MASS TENSOR OF A WURTZITE QUANTUM WELL ON SEMIPOLAR AND NON-POLAR PLANES

1. STATEMENT

A quantum well is grown on the plane (hkil) of a wurtzite crystal with lattice constants a and c. The conduction band has the mass m∥ along the c axis and m⊥ across it. Let θ be the angle between the growth direction z and the c axis, x the direction of the c axis projected onto the well plane, and y the in-plane direction perpendicular to x. Then:

(A) Tilt of the growth direction
tan θ = [2c/(√3 a)] √(h² + hk + k²) / l

(B) Quantisation mass
1/mz = cos²θ/m∥ + sin²θ/m⊥

(C) In-plane subband masses
mx = m⊥ cos²θ + m∥ sin²θ
my = m⊥

(D) Subband energies
E = εn + ħ²kx²/(2mx) + ħ²ky²/(2my)

Here εn is the nth level of a one-dimensional well with the mass mz. The masses mx and my are the same for every subband.

Premises and conventions

• The band edge lies at Γ and is non-degenerate apart from spin. The energy is quadratic in the wave vector and independent of spin. All masses are positive, and energies are counted from the band edge of the well.
• The envelope function obeys the effective-mass equation, in which the wave vector becomes the operator −i∇.
• The potential V depends on z alone. It may contain a band offset, an electric potential and a strain shift of the band edge.
• The mass tensor is the same in well and barriers. Alternatively, the well has hard walls at which the envelope vanishes, and then the tensor of the well suffices.
• The structure is unbounded in its plane, and the states considered are bound along z.
• Indices satisfy i = −(h + k) and l ≥ 0. A minus sign belongs to the index that follows it, so (11-22) means h = 1, k = 1, i = −2, l = 2. For l = 0 the angle is θ = π/2.

2. WHY TWO MASSES SUFFICE IN THE BULK

Write the bulk energy as E = (ħ²/2) k·W·k, where W is the symmetric inverse mass tensor. The wurtzite point group contains the rotation R by 2π/3 about the c axis. Since R leaves the band energy unchanged, W commutes with R.

Let ĉ be the unit vector along the c axis. From Rĉ = ĉ follows R(Wĉ) = W(Rĉ) = Wĉ. Vectors left unchanged by R are parallel to ĉ, so ĉ is an eigenvector of W. Call its eigenvalue 1/m∥.

Because W is symmetric, it also maps the basal plane onto itself. If it had two different eigenvalues there, R would have to map each of the two eigenlines onto itself. A rotation by 2π/3 does not do this to any line in the basal plane. The two eigenvalues are therefore equal; call them 1/m⊥. Hence

E = (ħ²/2) [ k²/m⊥ + Δ (ĉ·k)² ],  Δ = 1/m∥ − 1/m⊥.  (1)

3. PROOF OF (A): THE TILT ANGLE

Choose Cartesian axes X, Y, Z with Z along c, and the lattice vectors

a₁ = a (1, 0, 0)
a₂ = a (−1/2, √3/2, 0)
a₃ = c (0, 0, 1).

The plane with indices h, k, l cuts the three lattice axes at a₁/h, a₂/k and a₃/l. A zero index means that the plane is parallel to the corresponding lattice vector. Define a vector G by

G·a₁ = h,  G·a₂ = k,  G·a₃ = l.

The difference of two intercepts lies in the plane, and for example G·(a₁/h − a₂/k) = 1 − 1 = 0. If an index vanishes, G is perpendicular to the corresponding lattice vector. So G is normal to the plane.

The first condition gives GX = h/a, and the third gives GZ = l/c. The second reads −h/2 + (√3/2) a GY = k, so

G = ( h/a, (h + 2k)/(√3 a), l/c ).  (2)

The squared component across the c axis is

GX² + GY² = [3h² + (h + 2k)²]/(3a²) = 4(h² + hk + k²)/(3a²).

The tangent of the angle between G and the c axis is the component across c divided by the component along c:

tan θ = [2/(√3 a)] √(h² + hk + k²) / (l/c).

This is (A).

4. THE INVERSE MASS TENSOR IN THE AXES OF THE WELL

Let n = G/|G| be the unit vector along z. For θ ≠ 0 the other two unit vectors are

x̂ = (ĉ − n cos θ)/sin θ,  ŷ = n × x̂.

The vector x̂ is perpendicular to n, because n·ĉ = cos θ. It has unit length, because |ĉ − n cos θ|² = 1 − cos²θ. Solving its definition for ĉ gives

ĉ = x̂ sin θ + n cos θ.

For θ = 0 this reads ĉ = n, and x̂ may be any direction in the basal plane. In all cases

ĉ·k = kx sin θ + kz cos θ.

Insert this into (1) and collect powers of the components:

Wxx = 1/m⊥ + Δ sin²θ = cos²θ/m⊥ + sin²θ/m∥
Wzz = 1/m⊥ + Δ cos²θ = sin²θ/m⊥ + cos²θ/m∥
Wxz = Δ sin θ cos θ
Wyy = 1/m⊥
Wxy = Wyz = 0.  (3)

The bulk energy becomes

E = (ħ²/2) [ Wxx kx² + Wyy ky² + Wzz kz² + 2Wxz kx kz ].  (4)

The last term couples motion in the plane to motion along the growth direction. By (3) it vanishes for θ = 0, for θ = π/2 and for m∥ = m⊥.

5. PROOF OF (B) AND (D): REMOVING THE CROSS TERM

In the well, kx and ky remain good quantum numbers, because V does not depend on x or y. Write the envelope as

ψ = exp(i kx x + i ky y) f(z),

and let K = −i d/dz replace kz in (4). The effective-mass equation is

(ħ²/2) [ Wzz K² + 2Wxz kx K + Wxx kx² + Wyy ky² ] f + V(z) f = E f.  (5)

The term linear in K is removed by a phase factor. Set

f(z) = exp(−iγ kx z) g(z),  γ = Wxz/Wzz.  (6)

Differentiation gives K f = exp(−iγ kx z) (K − γkx) g. Each K acting on f therefore becomes K − γkx acting on g. The terms of (5) that contain K or kx turn into

Wzz (K − γkx)² + 2Wxz kx (K − γkx) + Wxx kx²
= Wzz K² + 2(Wxz − γWzz) kx K + (Wxx − 2γWxz + γ²Wzz) kx².

With γ = Wxz/Wzz the middle term is zero. The last bracket becomes Wxx − Wxz²/Wzz. Dividing out the common phase leaves

[ (ħ²/2) Wzz K² + V(z) ] g = ε g,  (7)

E = ε + (ħ²/2) (Wxx − Wxz²/Wzz) kx² + (ħ²/2) Wyy ky².  (8)

Since |f| = |g|, the two functions are normalised together. They also vanish together at hard walls or at infinity. The bound states of (5) and (7) thus correspond one to one.

Equation (7) contains neither kx nor ky. Its levels εn are those of a one-dimensional well with inverse mass Wzz, so 1/mz = Wzz. With (3) this is (B), and (8) has the form of (D).

6. PROOF OF (C): THE IN-PLANE MASSES

From (8), my = 1/Wyy = m⊥, and

1/mx = (Wxx Wzz − Wxz²)/Wzz.  (9)

Abbreviate p = 1/m⊥, q = 1/m∥, C = cos²θ and S = sin²θ. The numerator is

(pC + qS)(pS + qC) − (q − p)² SC
= p²SC + pqC² + pqS² + q²SC − q²SC + 2pqSC − p²SC
= pq (C + S)²
= pq.

Therefore

mx = Wzz/(pq) = m⊥ m∥ (sin²θ/m⊥ + cos²θ/m∥) = m⊥ cos²θ + m∥ sin²θ,

which is (C). Multiplication by mz = 1/Wzz also gives

mx mz = m⊥ m∥.  (10)

The product of the quantisation mass and the mass along the projected c axis does not depend on the growth plane.

7. THE SAME RULE FOR A GENERAL MASS TENSOR

The elimination can be carried out for any positive definite W, which covers crystals of lower symmetry. Divide W into its in-plane 2 × 2 block P, the column w = (Wxz, Wyz)ᵀ and the number Wzz. The phase factor in (6) becomes exp[−i(w·k)z/Wzz], where k now denotes the in-plane wave vector. The same completion of the square gives the inverse mass tensor of the subbands:

U = P − w wᵀ/Wzz.  (11)

Let M = W⁻¹ be the mass tensor, with in-plane block Q and column u = (Mxz, Myz)ᵀ. The upper blocks of MW = 1 are

QP + u wᵀ = 1,  Qw + u Wzz = 0.

The second equation gives u = −Qw/Wzz. Inserted into the first, it yields

Q (P − w wᵀ/Wzz) = QU = 1.

So the subband mass tensor U⁻¹ is the in-plane block Q of the bulk mass tensor. The quantisation mass, in contrast, comes from the inverse tensor: mz = 1/Wzz.

For wurtzite, M has the eigenvalue m∥ along ĉ and m⊥ across it. Its component along x is

Mxx = m⊥ + (m∥ − m⊥)(ĉ·x̂)² = m⊥ + (m∥ − m⊥) sin²θ,

which reproduces mx. The component Mxy vanishes because ĉ·ŷ = 0, and Myy = m⊥.

8. MEANING OF THE REMOVED TERM

The velocity operator along z is

vz = (i/ħ)[H, z] = ħ (Wzz K + Wxz kx).

Acting on f, it gives exp(−iγ kx z) ħWzz K g. Equation (7) has real coefficients, so a bound state g can be chosen real. For such a state the mean of K is −i∫ g g′ dz, which vanishes because g² is zero at both ends. Hence the mean velocity along the growth direction is zero, while the mean of K in the state f is −γkx.

The mean velocity along x follows in the same way:

⟨vx⟩ = ħ (Wxx kx + Wxz⟨K⟩) = ħ (Wxx − γWxz) kx = ħkx/mx.

The mass mx thus describes in-plane motion with no mean drift across the well. If the cross term were simply dropped from (5), the mass along x would be 1/Wxx. The ratio of the two masses is

mx Wxx = (m⊥C + m∥S)(C/m⊥ + S/m∥)
= C² + S² + SC (m⊥/m∥ + m∥/m⊥)
= 1 + sin²θ cos²θ (m∥ − m⊥)²/(m∥ m⊥).  (12)

The last step uses C² + S² = 1 − 2SC. The ratio is at least 1, so dropping the cross term never overestimates mx. The two masses agree when θ = 0, when θ = π/2 or when m∥ = m⊥.

9. SPECIAL PLANES AND DENSITY OF STATES

Polar plane, h = k = 0. Here θ = 0, so mz = m∥ and mx = my = m⊥. The subbands are isotropic.

Non-polar planes, l = 0. Here θ = π/2, so mz = m⊥, mx = m∥ and my = m⊥. The planes (10-10) and (11-20) give the same masses.

Semipolar plane (11-22). Here √(h² + hk + k²) = √3 and l = 2, so (A) reduces to

tan θ = c/a.  (13)

It follows that cos²θ = a²/(a² + c²) and sin²θ = c²/(a² + c²), and therefore

mx = (m⊥a² + m∥c²)/(a² + c²).

The x axis lies along a₃ − a₁ − a₂ and the y axis along a₁ − a₂. Both vectors are perpendicular to G, since l − h − k = 0 and h − k = 0. The second is also perpendicular to the c axis.

Density of states. At an energy E above εn, the states of subband n fill the ellipse

kx²/mx + ky²/m⊥ = 2(E − εn)/ħ².

Its area is 2π√(mx m⊥)(E − εn)/ħ². Each spin has 1/(4π²) states per unit area of the well and unit area of wave-vector space. With two spins, differentiation with respect to E gives the density of states of one subband:

D = √(mx m⊥)/(πħ²).  (14)

10. NUMERICAL ILLUSTRATION: A (11-22) GaN WELL

The well is represented by a model with hard walls a distance L = 4 nm apart. The model's axial ratio c/a = 1.63 and its masses m∥ = 0.20 mₑ and m⊥ = 0.22 mₑ are assumed, where mₑ is the free-electron mass. The results below belong to this model.

Angle. Equation (13) gives θ = 58.5°, with cos²θ = 0.2735 and sin²θ = 0.7265.

Masses. From (B) and (C),

mz = 0.2141 mₑ
mx = 0.2055 mₑ
my = 0.22 mₑ.

Dropping the cross term would give 1/Wxx = 0.2051 mₑ along x. By (12), mx is larger than this by 0.18 percent.

The masses mz and mx exchange their values as the growth direction tilts from the c axis into the basal plane, while my stays at m⊥. The curves show (B) and (C) against θ, with m∥ = 0.20 mₑ and m⊥ = 0.22 mₑ held fixed, and the vertical line marks the (11-22) plane of the model.

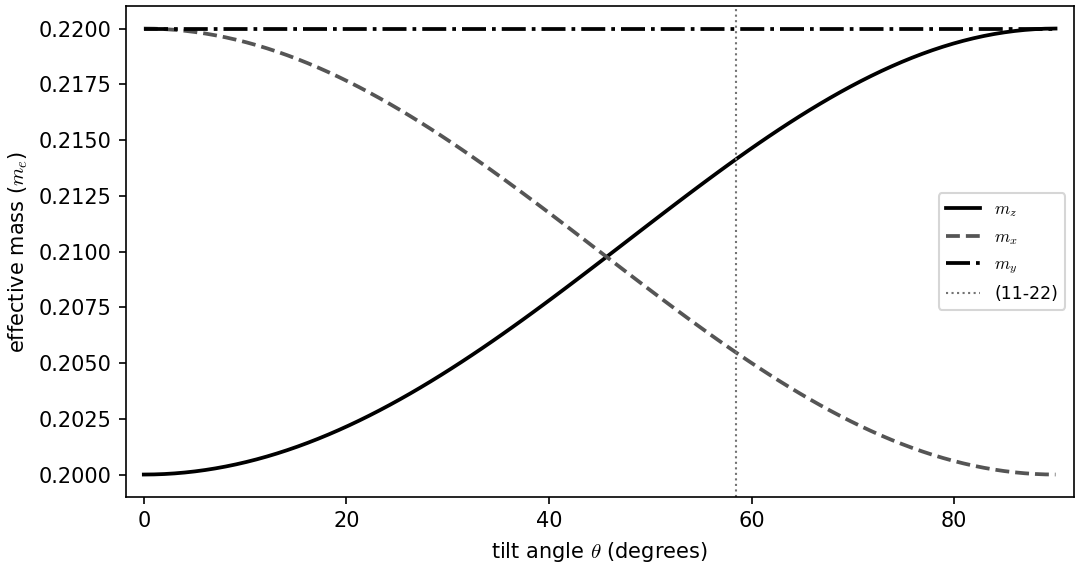

Lowest level. With hard walls at z = 0 and z = L, the lowest solution of (7) is g = √(2/L) sin(πz/L). Its energy is

ε₁ = ħ²π²/(2mz L²) = 110 meV.

In-plane energy. For a wave vector of magnitude 0.5 nm⁻¹, the kinetic energy ħ²k²/(2m) is 46.4 meV along x and 43.3 meV along y. By (D), the total energies are 156 meV and 153 meV.

Density of states. Equation (14) gives D = 8.88 × 10¹³ eV⁻¹ cm⁻² for the lowest subband.